The half-filled Hubbard dimer, with repulsion $U$ and hopping $t$, is solved exactly. That allows a direct test of its strong-coupling formulas and of unrestricted mean field. Energy gain is counted from one electron fixed on each site.

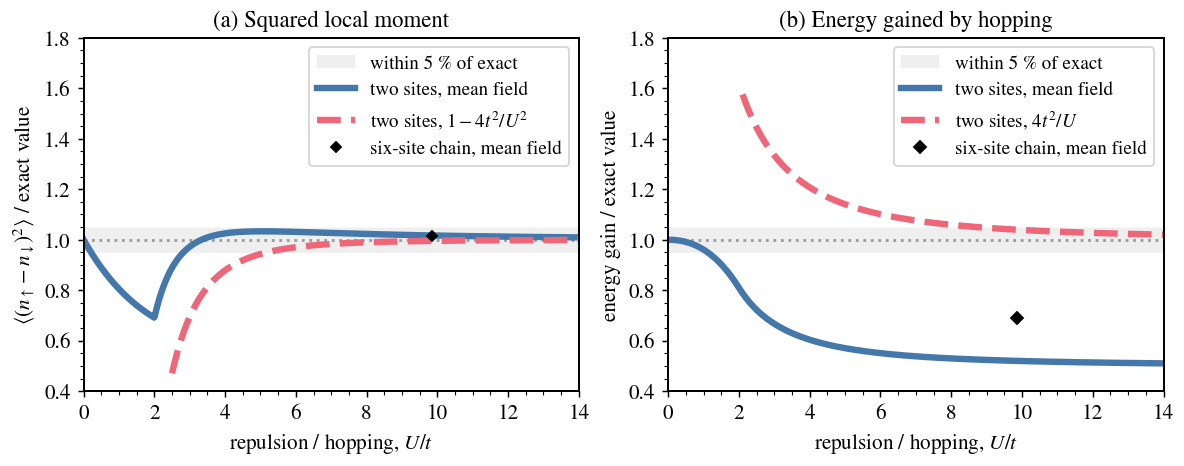

1. **Dashed curve, (b).** It enters the grey band from above near $U/t\approx 9$ and stays there up to 14. The next term of the expansion is $-16t^4/U^3$, so $4t^2/U$ is too large by a fraction of about $4t^2/U^2$, or 5 % at $U/t=\sqrt{80}\approx 8.9$.

2. **Dashed curve, (a).** Its entry into the band comes much earlier, because the leading error here is $48t^4/U^4$. The energy therefore sets the range in which both formulas can be used.

3. **Blue curves, right side.** The moment is good, but the energy is not. A frozen up–down pair gains only $2t^2/U$, as it lacks the spin exchange that builds the singlet. This fixes the level towards which the blue curve in (b) flattens. The moment hides the fault, since both versions tend to 1.

4. **Diamonds.** For a six-site chain with uneven site energies, the moment again agrees, while the energy ratio lies above the dimer's. Neighbouring bonds cannot all be singlets at once, so freezing the spins forfeits a smaller share.

Run time: the calculation behind this took 0.21 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
